Partial self-inductance of a rectangular bar

Conventions. A straight bar of length l along z has a rectangular section of width w and thickness t. It carries a total current I with the uniform density I/(wt), and the permeability is μ₀ in the bar and around it. SI units are used, ln is the natural logarithm, and arctan is the principal value. The vector potential of the bar's own current is taken as

A(r) = (μ₀/4π) ∫ J(r′)/|r − r′| dV′.

The partial self-inductance is defined by L = (1/I²) ∫ J·A dV over the bar. The return conductor is left out of L: the inductance of a closed loop is the sum of the partial self-inductances of its segments and of the signed mutual terms between them.

Inserting J = I/(wt) along z gives

L = (1/(w²t²)) ∫∫ M(d) dS dS′ = ⟨M(d)⟩,

where d is the distance between two points of the section, the brackets denote the average over independent, uniformly distributed pairs of such points, and M(d) is the mutual inductance of two parallel filaments of length l at distance d:

M(d) = (μ₀/4π) ∫₀ˡ ∫₀ˡ dz dz′/√((z − z′)² + d²).

The problems evaluate M, average it over the section, and reduce the answer to a short formula.

Problem 1. Two parallel filaments

Evaluate M(d) in closed form for d > 0.

Solution. The integrand depends on s = |z − z′| alone. In the square 0 < z, z′ < l, the separations between s and s + ds occupy the area 2(l − s) ds. Therefore

M = (μ₀/2π) ∫₀ˡ (l − s)/√(s² + d²) ds.

The two parts are

∫₀ˡ l ds/√(s² + d²) = l arsinh(l/d),
∫₀ˡ s ds/√(s² + d²) = √(l² + d²) − d.

Their difference gives

M(d) = (μ₀/2π) [l arsinh(l/d) − √(l² + d²) + d].

Problem 2. The long bar and the geometric mean distance

Separate the leading part of M for d much smaller than l, bound the remainder, and average over the section.

Solution. Put x = d/l. Since arsinh(1/x) = ln(2/x) + ln[(1 + √(1 + x²))/2], the result of Problem 1 becomes

M = (μ₀l/2π) [ln(2l/d) − 1 + η(x)],
η(x) = ln[(1 + √(1 + x²))/2] − √(1 + x²) + 1 + x.

At x = 0 the remainder η vanishes. Its derivative is

η′(x) = 1 − (√(1 + x²) − 1)/x.

For x > 0 the inequality 1 < √(1 + x²) < 1 + x holds, so η′ lies between 0 and 1. Integration from 0 gives 0 < η(x) < x.

Define the geometric mean distance g of the section from itself by ln g = ⟨ln d⟩, with all lengths inside logarithms measured in one common unit. Averaging M then yields

L = (μ₀l/2π) [ln(2l/g) − 1 + ⟨η⟩].

No distance in the section exceeds its diagonal D = √(w² + t²). Hence 0 < ⟨η⟩ < D/l, and the remainder tends to zero as D/l does. To leading order,

L = (μ₀l/2π) [ln(2l/g) − 1].

Problem 3. Geometric mean distance of a rectangle

Find g for the section w by t.

Solution. Let u and v be the absolute differences of the two points' coordinates along w and t. By the counting of Problem 1, their probability densities are 2(w − u)/w² and 2(t − v)/t². With d² = u² + v²,

ln g = 4G/(w²t²),
G = ∫₀ʷ du (w − u) ∫₀ᵗ dv (t − v) · ½ ln(u² + v²).

A weight (t − v) is equivalent to integrating twice from zero: ∫₀ᵗ (t − v) f(v) dv = ∫₀ᵗ dv ∫₀ᵛ f(v′) dv′. Thus G follows from ½ ln(u² + v²) by two integrations in v and two in u. Each line below is the integral of the preceding one from zero. This is confirmed by differentiating it and by its vanishing at the lower limit.

First integration in v, up to t:

P(u, t) = ½ t ln(u² + t²) − t + u arctan(t/u).

Second integration in v:

Q(u, t) = ¼ (t² − u²) ln(u² + t²) + ½ u² ln u + ut arctan(t/u) − ¾ t².

First integration in u, up to w:

R(w, t) = (1/12)(3wt² − w³) ln(w² + t²) + (1/6) w³ ln w + ½ w²t arctan(t/w) + (1/6) t³ arctan(w/t) − (11/12) wt².

Second integration in u:

G(w, t) = −(1/48)(w⁴ − 6w²t² + t⁴) ln(w² + t²) + (1/24)(w⁴ ln w + t⁴ ln t) + (1/6) w³t arctan(t/w) + (1/6) wt³ arctan(w/t) − (25/48) w²t².

Multiplication by 4/(w²t²) and collection of the logarithms give

ln g = ½ ln(w² + t²) − (w²/(12t²)) ln(1 + t²/w²) − (t²/(12w²)) ln(1 + w²/t²) + (2w/(3t)) arctan(t/w) + (2t/(3w)) arctan(w/t) − 25/12.

The expression is unchanged when w and t are exchanged, as the geometry requires.

Problem 4. The short formula

Write g = κ(w + t). Show that κ depends on the ratio ρ = t/w alone, evaluate it for several ratios, and obtain a formula for L that contains w and t through their sum.

Solution. Subtracting ln(w + t) from ln g leaves

ln κ = ½ ln(1 + ρ²) − ln(1 + ρ) − ln(1 + ρ²)/(12ρ²) − (ρ²/12) ln(1 + 1/ρ²) + (2/(3ρ)) arctan ρ + (2ρ/3) arctan(1/ρ) − 25/12.

The common length has dropped out. For a square, ρ = 1 and

ln κ = π/3 − 25/12 − (2/3) ln 2, so κ = 0.2235.

For a thin strip, ρ → 0. The third term tends to −1/12, the fifth to 2/3, and the first, second, fourth and sixth to zero. Hence

ln κ → −1/12 + 2/3 − 25/12 = −3/2.

In terms of κ the leading-order inductance is

L = (μ₀l/2π) [ln(2l/(w + t)) + C], C = −1 − ln κ.

The values are:

t/w = 1: κ = 0.2235, C = 0.4982
t/w = 2: κ = 0.2236, C = 0.4979
t/w = 4: κ = 0.2237, C = 0.4975
t/w = 8: κ = 0.2236, C = 0.4977
thin strip: κ = 0.2231, C = 1/2

By the symmetry under ρ → 1/ρ, the same values hold for the inverse ratios. Among the listed ratios the largest departure of C from 1/2 is 0.0025. Using the square's value, g ≈ 0.2235(w + t), for every ratio in the list gives C = 0.498, which is rounded to 1/2. The result is

L ≈ (μ₀l/2π) [ln(2l/(w + t)) + 1/2].

Its premises are a straight bar with l much greater than w and t, uniform current density, and permeability μ₀ throughout.

The coefficient C = −1 − ln κ is compared with its rounded value 1/2 as the ratio t/w varies; at leading order C depends on no other parameter. The curve stays below 1/2 over the plotted range, with a local maximum at the square and a shallow minimum on either side, and it approaches 1/2 towards thin strips. The vertical axis spans only a narrow interval, so these variations are small compared with C itself.

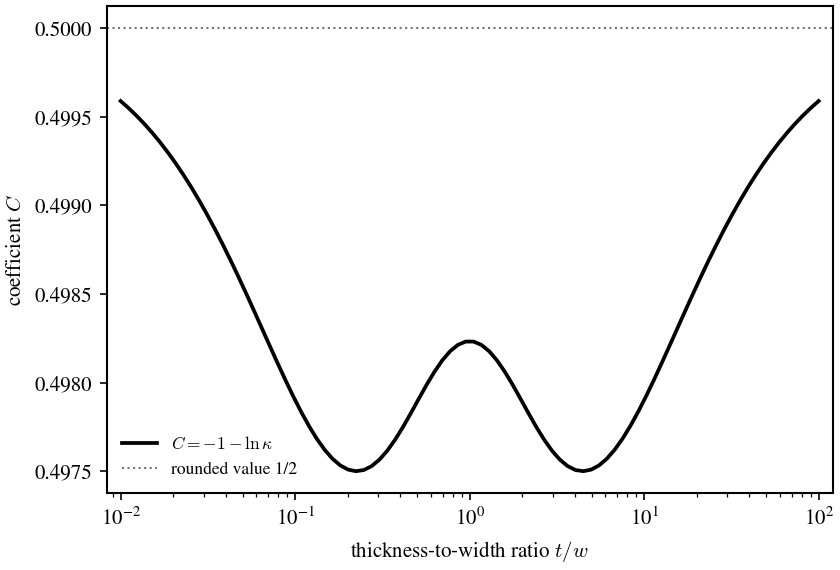

Problem 5. A narrow ruthenium line

A ruthenium line is 200 µm long, 40 nm wide and 80 nm thick. It is modelled as a straight bar with an assumed relative permeability of 1 and an assumed uniform current density.

(a) Find its partial self-inductance and the mean inductance per length.
(b) Compare the short formula with the full average ⟨M(d)⟩.
(c) Divide the line into two halves of equal length. How much of L comes from the coupling between them?

Solution. (a) The prefactor is μ₀l/2π = 4.00 × 10⁻¹¹ H. The logarithm is ln(2l/(w + t)) = 8.112, so the bracket equals 8.612. The product is

L = 3.44 × 10⁻¹⁰ H.

Division by the length gives 1.72 × 10⁻⁶ H/m. This quotient contains ln l, so it is a mean for this particular length and cannot be carried over unchanged to a line of another length.

(b) The section has t/w = 2. Its geometric mean distance from Problem 3 is g = 26.8 nm, and the leading-order expression with this g gives 3.4438 × 10⁻¹⁰ H. Numerical averaging of the complete M(d) from Problem 1 over the section gives 3.4439 × 10⁻¹⁰ H, against 3.4447 × 10⁻¹⁰ H from the short formula. The short formula is higher by a fraction 2.3 × 10⁻⁴.

Two separate approximations contribute to this difference. Dropping ⟨η⟩ lowers the bracket by less than D/l = 4.5 × 10⁻⁴. Replacing C = 0.4979 by 1/2 raises it by 0.0021. The second change is the larger, which accounts for the sign of the difference.

(c) The double integral that defines L splits into two self terms and two equal mutual terms:

L(l) = 2L(l/2) + 2M_h.

The short formula gives 2L(l/2) = (μ₀l/2π)[ln(l/(w + t)) + 1/2]. Subtraction from L(l) yields

2M_h = (μ₀l/2π) ln 2 = 2.77 × 10⁻¹¹ H.

A direct integral confirms this. With a = l/2, and with z and z′ measured outwards from the common end, two touching collinear filaments have

M_h = (μ₀/4π) ∫₀ᵃ ∫₀ᵃ dz dz′/(z + z′) = (μ₀/4π) · 2a ln 2 = (μ₀l/4π) ln 2.

The coupling between the halves supplies a fraction 0.0805 of the line's partial self-inductance. Adding the self-inductances of the two halves without their mutual terms would therefore give too small a value for the whole line.